\section{Ree--Hoover form of the virial coefficients}
\label{app:rh}

\subsection{Premises and conventions}

Consider a classical fluid of identical particles in $d$ dimensions, at number density $\rho$ and inverse temperature $\beta=1/(k_{\mathrm B}T)$. The potential energy is taken to be a sum of pair terms $u(\mathbf r_i-\mathbf r_j)$, with $u(\mathbf r)=u(-\mathbf r)$. The potential is assumed stable: the energy of $N$ particles is bounded below by $-Nb$, with $b$ a constant. Each pair carries a Boltzmann factor and a Mayer function,
\begin{equation}
e_{ij}=\exp[-\beta u(\mathbf r_i-\mathbf r_j)],\qquad f_{ij}=e_{ij}-1,
\label{eq:rh-ef}
\end{equation}
so that $1=e_{ij}-f_{ij}$ at every separation. Stability, applied to two particles, makes both functions bounded. We assume also that $f$ is absolutely integrable.

A graph $G$ consists of $n$ labelled points and a set of bonds between distinct points, with at most one bond per pair; $|G|$ is the number of bonds. We write $G\subseteq H$ when the two graphs have the same points and every bond of $G$ belongs to $H$. For a set $A$ of points, $H[A]$ is the graph formed by these points and all bonds of $H$ between them. A \emph{clique} is a set of points in which every pair is bonded.

An \emph{articulation point} of a connected graph is a point whose removal, together with its bonds, disconnects the graph. A \emph{star} is a connected graph of at least two points that has no articulation point; a single bond counts as a star. The \emph{complete star} $K_n$ has all $n(n-1)/2$ bonds. An additional bond cannot disconnect a graph, before or after the removal of a point, so adding a bond to a star gives a star.

We use two standard theorems. The first is the block decomposition of a connected graph. Its maximal stars, called blocks, contain each bond once; two blocks share at most one point, which is an articulation point; and the blocks and articulation points, linked by membership, form a tree.

The second is Mayer's theorem. Under the premises above, and in the thermodynamic limit, the pressure at sufficiently low density is given by the convergent series
\begin{equation}
\beta p=\rho+\sum_{n\ge2}B_n\rho^n,\qquad
B_n=-\frac{n-1}{n!}\sum_{G\ \mathrm{star}}I(G),
\label{eq:rh-mayer}
\end{equation}
where the sum runs over all stars on the labelled points $1,\dots,n$ and
\begin{equation}
I(G)=\int\prod_{ij\in G}f_{ij}\;d\mathbf r_2\cdots d\mathbf r_n,\qquad \mathbf r_1=0.
\label{eq:rh-I}
\end{equation}
No symmetry number is included in $I(G)$. By translation invariance, $I(G)$ does not depend on which point is held at the origin, and it is therefore unchanged by relabelling.

\subsection{Insertion of unity}

In Eq.~\eqref{eq:rh-I} a pair that is not bonded contributes the factor $1$. Replace each such factor by $e_{ij}-f_{ij}$ and multiply out. A term of the expansion is specified by the unbonded pairs for which $-f_{ij}$ is chosen. Adding these pairs to $G$ defines a graph $H\supseteq G$, and the term contains $|H|-|G|$ minus signs. Hence
\begin{equation}
\prod_{ij\in G}f_{ij}
=\prod_{ij\in G}f_{ij}\prod_{ij\notin G}(e_{ij}-f_{ij})
=\sum_{H\supseteq G}(-1)^{|H|-|G|}\,w(H),
\label{eq:rh-insert}
\end{equation}
with
\begin{equation}
w(H)=\prod_{ij\in H}f_{ij}\prod_{ij\notin H}e_{ij}.
\label{eq:rh-w}
\end{equation}
In the product $w(H)$ every pair is joined, either by an $f$-bond or by an $e$-bond. The Ree--Hoover integral of $H$ is defined as
\begin{equation}
W(H)=\int w(H)\;d\mathbf r_2\cdots d\mathbf r_n,\qquad \mathbf r_1=0.
\label{eq:rh-W}
\end{equation}
Each $H$ in Eq.~\eqref{eq:rh-insert} arises by adding bonds to a star and is itself a star. It thus contains a tree of $f$-bonds that reaches all $n$ points. Bounding the remaining factors by constants and integrating along this tree bounds $\int|w(H)|$ by a constant times $(\int|f|\,d\mathbf r)^{n-1}$. All the integrals converge absolutely, and Eq.~\eqref{eq:rh-insert} may be integrated term by term.

Insert the result in Eq.~\eqref{eq:rh-mayer} and exchange the two finite sums, so that $H$ is chosen first and $G$ runs over the stars contained in it. This gives the Ree--Hoover form
\begin{equation}
B_n=-\frac{n-1}{n!}\sum_{H\ \mathrm{star}}a(H)\,W(H),
\label{eq:rh-main}
\end{equation}
in which the integer
\begin{equation}
a(H)=\sum_{\substack{G\subseteq H\\ G\ \mathrm{star}}}(-1)^{|H|-|G|}
\label{eq:rh-content}
\end{equation}
is the \emph{star content} of $H$. It is the number of ways of deleting an even number of bonds so that a star remains, minus the number of ways of doing so with an odd number. It depends on neither the potential nor the dimension. Equations~\eqref{eq:rh-mayer} and \eqref{eq:rh-main} run over the same graphs, and every star of zero content drops out of the second.

\subsection{The coefficients up to fourth order}

On two or three points the complete star is the one star there is, and no pair is left unbonded. Thus $B_2=-\frac12W(K_2)$ and $B_3=-\frac13W(K_3)$.

In a star on four points each point has at least two bonds, since the neighbour of a point with a single bond would be an articulation point. Two missing bonds therefore cannot share a point. The possibilities are the ring $R$, with two disjoint bonds missing (three labellings); the ring with one diagonal, $D$ (six labellings); and $K_4$ (one labelling). Each contains a ring through all four points and is a star. Since $(n-1)/n!=1/8$ for $n=4$, Eq.~\eqref{eq:rh-mayer} reads
\begin{equation}
B_4=-\tfrac18\left[3I(R)+6I(D)+I(K_4)\right].
\label{eq:rh-B4mayer}
\end{equation}
Take the ring $f_{12}f_{23}f_{34}f_{14}$, whose diagonals are the pairs $13$ and $24$. For $R$ we multiply it by
\begin{equation}
(e_{13}-f_{13})(e_{24}-f_{24})
=e_{13}e_{24}-f_{13}e_{24}-e_{13}f_{24}+f_{13}f_{24},
\end{equation}
and for $D$ by $f_{13}(e_{24}-f_{24})$. The two products with one $e$-bond differ by a relabelling and have the same integral, so
\begin{equation}
\begin{aligned}
I(R)&=W(R)-2W(D)+W(K_4),\\
I(D)&=W(D)-W(K_4),\\
I(K_4)&=W(K_4).
\end{aligned}
\label{eq:rh-convert}
\end{equation}
In the bracket of Eq.~\eqref{eq:rh-B4mayer} the coefficient of $W(R)$ is then $3$, that of $W(D)$ is $-6+6=0$, and that of $W(K_4)$ is $3-6+1=-2$. Equation~\eqref{eq:rh-content} gives the same values: $a(R)=1$ for each of the three rings, $a(D)=1-1=0$ because $D$ contains itself and one ring, and $a(K_4)=1-6+3=-2$. The result is
\begin{equation}
B_4=\tfrac14W(K_4)-\tfrac38W(R),
\label{eq:rh-B4}
\end{equation}
or, written out,
\begin{equation}
B_4=\int f_{12}f_{23}f_{34}f_{14}
\left(\tfrac14f_{13}f_{24}-\tfrac38e_{13}e_{24}\right)
d\mathbf r_2\,d\mathbf r_3\,d\mathbf r_4 .
\end{equation}
Three distinct integrals have been reduced to two, and ten labelled graphs to four.

\subsection{A recursion for the star content}

To reach all orders, define for any graph $H$ the signed count
\begin{equation}
c(H)=\sum_{\substack{G\subseteq H\\ G\ \mathrm{star}}}(-1)^{|G|}=(-1)^{|H|}a(H).
\label{eq:rh-c}
\end{equation}
The sum is empty, and $c(H)=0$, if $H$ is not a star. Let $n\ge3$ and fix a bond $st$ of $H$. Every star $G\subseteq H$ that lacks $st$ can be paired with the star obtained by adding $st$, and the two cancel in Eq.~\eqref{eq:rh-c}. What remains are the stars $G$ that contain $st$ and cease to be stars when it is deleted.

Let $G'$ be such a star with $st$ deleted. It is connected. Otherwise $st$ would be the sole link between two parts of $G$, one of them with at least two points, and the end of $st$ in that part would be an articulation point of $G$. Being connected but not a star, $G'$ has at least two blocks.

Each block at an end of the block tree contains a single articulation point of $G'$. It must contain $s$ or $t$ among its other points, for otherwise the removal of that articulation point would disconnect $G$ as well. A point that is not an articulation point lies in a single block. The tree consequently has two ends, one holding $s$ and the other $t$, and it is a path.

The point sets of the blocks thus form a \emph{chain} $A_1,\dots,A_k$ with $k\ge2$. By this we mean that the sets have at least two points each and together cover all $n$ points, that consecutive sets share one junction point while other pairs of sets are disjoint, and that $s\in A_1$ and $t\in A_k$ are not junction points.

Conversely, choose any chain and any star on each of its sets, and add the bond $st$. Removing a junction point splits the chain into two connected pieces, which $st$ joins. Removing any other point leaves its block, and hence the chain, connected. The graph is therefore a star, and it ceases to be one when $st$ is deleted.

For a given chain the stars contained in the graphs $H[A_i]$ are chosen independently, and their numbers of bonds add. The sum over them factorises, while the bond $st$ supplies one factor $-1$:
\begin{equation}
c(H)=-\sum_{k\ge2}\ \sum_{\mathrm{chains}}\ \prod_{i=1}^{k}c(H[A_i]).
\label{eq:rh-recursion}
\end{equation}
Every set $A_i$ has fewer than $n$ points, so this is a recursion in the number of points.

\subsection{Star content of chordal graphs}

Call a point \emph{simplicial} if it forms a clique together with all its neighbours. Call $H$ \emph{chordal} if $H[A]$ has a simplicial point for every non-empty set $A$. By this definition each $H[A]$ of a chordal graph is chordal, and $K_n$ is chordal. We show that a chordal graph on $n\ge2$ points has
\begin{equation}
c(H)=
\begin{cases}
-(n-2)!, & H=K_n,\\
0, & H\ne K_n.
\end{cases}
\label{eq:rh-chordal}
\end{equation}

The proof is by induction. For $n=2$ the single bond has $c=-1$ and the unbonded pair has $c=0$, as required. Let $n\ge3$, suppose the statement true for fewer points, and let $q$ be a simplicial point of $H$. If every bond of $H$ ends on $q$, then $H$ is neither complete nor a star, and $c(H)=0$. Otherwise choose a bond $st$ that does not end on $q$ and apply Eq.~\eqref{eq:rh-recursion}. By the induction hypothesis a chain contributes zero unless all its sets are cliques. For a chain of cliques the product equals $(-1)^k\prod_i(n_i-2)!$, where $n_i$ is the number of points in $A_i$.

The factorials count arrangements. Write the $n$ points in a row that begins with $s$ and ends with $t$, and mark any subset of the $n-2$ inner points. The marks cut the row into $k$ segments, a marked point belonging to both segments that meet there. Call the marked row admissible if every segment is a clique of $H$, and let $M_k$ be the number of admissible rows with $k$ segments. A chain of cliques fixes the two ends of each segment and leaves the order of the other $n_i-2$ points free. It therefore corresponds to $\prod_i(n_i-2)!$ admissible rows, and
\begin{equation}
c(H)=-\sum_{k\ge2}(-1)^kM_k .
\label{eq:rh-rows}
\end{equation}

The point $q$ is an inner point of every row. If it is unmarked in an admissible row, marking it cuts a clique into two cliques. If it is marked, the two segments that meet there consist of $q$ and neighbours of $q$; because $q$ is simplicial, their union is a clique, and the mark can be erased. Switching the mark on $q$ thus pairs off all admissible rows, those with $k=1$ included, and changes $k$ by one within each pair. It follows that
\begin{equation}
\sum_{k\ge1}(-1)^kM_k=0,\qquad\text{and hence}\qquad c(H)=-M_1 .
\end{equation}
A row without marks is admissible when all $n$ points form a clique, and not otherwise. So $M_1=(n-2)!$ for $H=K_n$ and $M_1=0$ for any other $H$, which proves Eq.~\eqref{eq:rh-chordal}.

The complete star therefore has the content $a(K_n)=-(-1)^{n(n-1)/2}(n-2)!$. Since $(n-1)(n-2)!/n!=1/n$, Eq.~\eqref{eq:rh-main} becomes
\begin{equation}
B_n=\frac{(-1)^{n(n-1)/2}}{n}\,W(K_n)
-\frac{n-1}{n!}\sum_{\substack{H\ \mathrm{star}\\ \text{not chordal}}}a(H)\,W(H)
\label{eq:rh-split}
\end{equation}
for every potential that satisfies the premises. For $n=2,3,4$ the first coefficient is $-\frac12$, $-\frac13$, $\frac14$, as found above. The ring $R$ has no simplicial point and supplies the second term of Eq.~\eqref{eq:rh-B4}.

For $n\ge4$, the graph $K_n$ with one bond deleted still contains a ring through all points and is a star. It is also chordal: a set of its points either is a clique or contains both ends of the missing bond, each of which is then simplicial. Its content vanishes, so the Ree--Hoover sum has fewer terms than the Mayer sum at every order $n\ge4$.

\subsection{Hard rods}

Let $d=1$, with $u(x)=\infty$ for $|x|<\sigma$ and $u(x)=0$ otherwise, where $\sigma$ is the rod length and $x$ the distance between centres. An overlapping pair has $f=-1$ and $e=0$; any other pair has $f=0$ and $e=1$. To a configuration assign its overlap graph, in which the overlapping pairs are bonded. By Eq.~\eqref{eq:rh-w}, $w(H)=(-1)^{|H|}$ if $H$ is the overlap graph, and $w(H)=0$ if it is not. Thus $(-1)^{|H|}W(H)$ is the volume of the configurations whose overlap graph is $H$.

Every overlap graph of rods is chordal. In any set of rods take a leftmost one, with centre $x_q$. The rods of the set that overlap it have their centres in $[x_q,x_q+\sigma)$, so they overlap one another, and $q$ is simplicial. A graph that is not chordal therefore occurs in no configuration and has $W(H)=0$. The sum in Eq.~\eqref{eq:rh-split} vanishes term by term, and only the complete star survives.

All $n$ rods overlap one another when the largest and smallest coordinates differ by less than $\sigma$. Divide this region into $n$ parts according to which rod $j$ is leftmost; ties have zero volume. In part $j$ use the $n-1$ variables $y_i=x_i-x_j$, $i\ne j$. The linear map from $x_2,\dots,x_n$ and its inverse both have integer coefficients, so the Jacobian has modulus one. Each $y_i$ ranges independently over $(0,\sigma)$, and each part has volume $\sigma^{n-1}$. Hence
\begin{equation}
W(K_n)=(-1)^{n(n-1)/2}\,n\,\sigma^{n-1},
\label{eq:rh-WK}
\end{equation}
and Eq.~\eqref{eq:rh-split} gives
\begin{equation}
B_n=\sigma^{n-1}\qquad(n\ge2).
\label{eq:rh-rods}
\end{equation}
For $\rho\sigma<1$ the virial series is geometric and sums to
\begin{equation}
\beta p=\frac{\rho}{1-\rho\sigma}.
\label{eq:rh-tonks}
\end{equation}

This equation of state also follows without graphs. Confine $N$ rods to a segment of length $L>N\sigma$ and number them from left to right. The shifted coordinates $z_i=x_i-(i-\frac12)\sigma$ obey $0\le z_1\le\dots\le z_N\le L-N\sigma$. The configurational integral, including its factor $1/N!$, is the volume of this region, $Q_N=(L-N\sigma)^N/N!$. Then $\beta p=\partial\ln Q_N/\partial L=N/(L-N\sigma)$, which is Eq.~\eqref{eq:rh-tonks} with $\rho=N/L$. The series thus represents the pressure over the whole range $0\le\rho\sigma<1$.

\subsection{Numerical illustration}

Take model rods of assumed length $\sigma=0.5$~nm, and evaluate $B_4$ in both forms. With rod $1$ at the origin and rod $3$ at $x$, a rod that overlaps both has its centre in an interval of length $2\sigma-|x|$ for $|x|<2\sigma$, and no such position exists for larger $|x|$. In the Mayer integrals of $R$ and $D$, rods $2$ and $4$ range independently over this interval. The diagonal $f_{13}$ of $D$ restricts $x$ to $|x|<\sigma$ and changes the sign:
\begin{equation}
\begin{aligned}
I(R)&=2\int_0^{2\sigma}(2\sigma-x)^2\,dx=\tfrac{16}{3}\sigma^3,\\
I(D)&=-2\int_0^{\sigma}(2\sigma-x)^2\,dx=-\tfrac{14}{3}\sigma^3 .
\end{aligned}
\end{equation}
Equation~\eqref{eq:rh-WK} gives $I(K_4)=W(K_4)=4\sigma^3$. Solving Eq.~\eqref{eq:rh-convert} then yields $W(D)=-\frac23\sigma^3$ and $W(R)=0$, the latter in agreement with the fact that $R$ is not chordal. In the table, $m$ is the number of labellings, and the last four columns are in nm$^3$.

\begin{center}
\begin{tabular}{lrrrrrr}
\hline
Graph & $m$ & $a$ & $I$ & $-mI/8$ & $W$ & $-maW/8$\\
\hline
$R$ & $3$ & $1$ & $0.6667$ & $-0.2500$ & $0$ & $0$\\
$D$ & $6$ & $0$ & $-0.5833$ & $0.4375$ & $-0.0833$ & $0$\\
$K_4$ & $1$ & $-2$ & $0.5000$ & $-0.0625$ & $0.5000$ & $0.1250$\\
\hline
$B_4$ & & & & $0.1250$ & & $0.1250$\\
\hline
\end{tabular}
\end{center}

The three Mayer terms, of both signs, add up to $B_4=\sigma^3=0.125$~nm$^3$. In the Ree--Hoover form, $D$ drops out through its star content and $R$ through its integral, and the complete star gives the same value by itself.

At the density $\rho=0.8$~nm$^{-1}$, where $\rho\sigma=0.40$, the series through $B_4$ gives $\beta p/\rho=1.624$, while Eq.~\eqref{eq:rh-tonks} gives $1.667$. The difference is the sum of the complete-star terms with $n\ge5$, equal to $(\rho\sigma)^4/(1-\rho\sigma)$, and it makes up a fraction $(\rho\sigma)^4=2.56\%$ of the pressure.

The gap between the full result and each truncated series widens with density, as the plot of $\beta p/\rho$ against $\rho$ for rods of length $\sigma=0.5$ nm shows. Because every $B_n$ is positive, the series through $B_2$, $B_3$ and $B_4$ approach the full curve from below, the one through $B_n$ missing a fraction $(\rho\sigma)^n$ of the pressure. At the marked density $\rho=0.8$ nm$^{-1}$ the series through $B_4$ is still close, but none of the three follows the steep rise towards close packing at $\rho\sigma=1$.

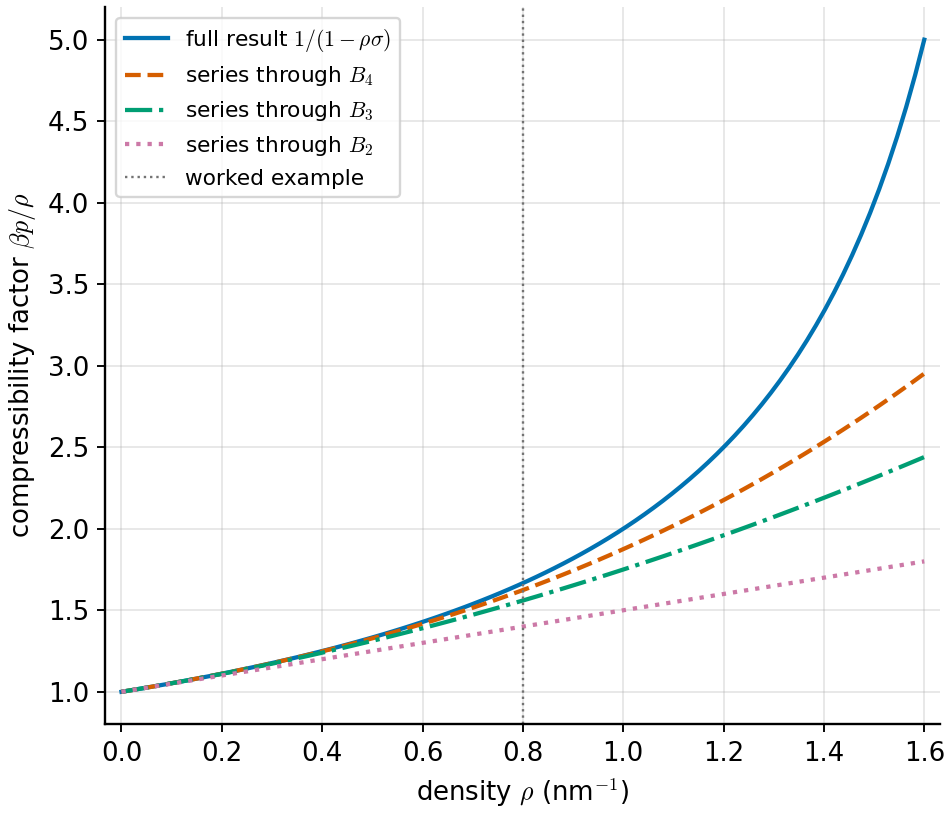

